**Problem.** An instrument sees a distribution only through a kernel. How quickly does it lose fine structure, and which property of the kernel decides this?

**Case.** A sinusoidal temperature pattern of wavenumber $q$ fades in a solid, and the fading rate gives an apparent conductivity. Phonons of mean free path $\Lambda$ contribute with weight $S(x)$, where $x=q\Lambda$:

$$S(x)=3\int_0^1\frac{\mu^2\,d\mu}{1+x^2\mu^2},$$

with $\mu$ the cosine between flight and pattern direction. The model assumes a slowly fading pattern and a broad, smooth spectrum of paths, roughly silicon-like. On it sits a full-depth ripple, $\cos(\omega\ln\Lambda)$ up to a phase, repeating whenever $\Lambda$ grows by a factor $R$. The data sheet gives its largest effect on the conductivity, at the best phase and pattern period.

**The abstract step.** The signal is an integral over $\ln\Lambda$. Shift the integration path by $i\theta$ into the complex plane, and the ripple $e^{i\omega\ln\Lambda}$ shrinks by $e^{-\omega\theta}$. The shift is allowed until the path meets a singularity of $S$. So the steepness of the signal curve should reveal an angle: how far $x$ can be turned in the complex plane before $S$ fails.

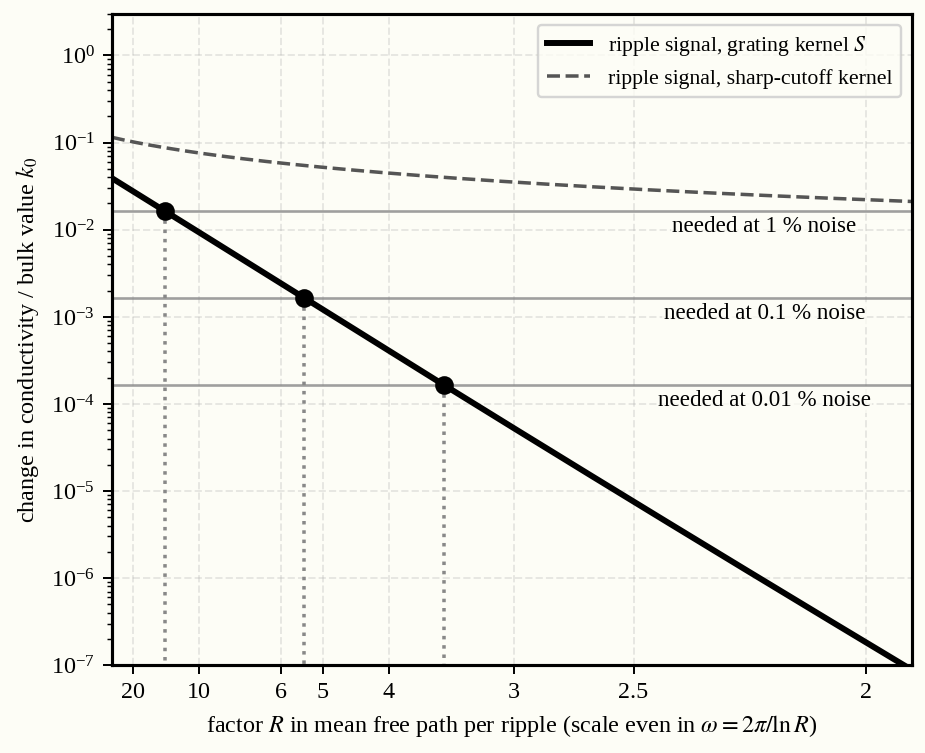

**Measure the angle.**

1. Read the solid line at the gridlines $R=10$ and $R=2$. The two heights differ by a factor of about $5\times10^4$.
2. With $\omega=2\pi/\ln R$, these gridlines lie at 2.73 and 9.07, a distance of 6.34.
3. Part of the fall is only a power law. The average over flight directions contributes $1/\sqrt{9+\omega^2}$, which drops by a factor of 2.35 between the gridlines. Remove it: $5\times10^4/2.35\approx2.1\times10^4$.
4. The remaining rate is $\ln(2.1\times10^4)/6.34\approx1.57$.

That is $\pi/2$, a quarter turn, and it takes $x$ from the real axis to $\pm i$. There $1+x^2\mu^2$ vanishes for $\mu=\pm1$: the singularity belongs to phonons flying straight along the pattern direction.

**Change the kernel.** Now let $S$ be a step, 1 below $x=1$ and 0 above. A step leaves no room to shift the path. Follow the dashed curve between the same two gridlines: it falls by a factor of only three to four, close to the ratio of the two $\omega$ values, $9.07/2.73\approx3.3$. This is a $1/\omega$ law, with no exponential. The sharp edge preserves the fine structure that the smooth kernel erases.

**Use it.** The grey levels mark the signal that one reading needs to tell a ripple from its mirror image with a 5 % risk of error. Follow the dotted lines down from the dots. Each tenfold cut in noise buys nearly the same step in $\omega$, so the gain in resolution is additive while the demand on the instrument is multiplicative. The landing points give the finest $R$ within reach.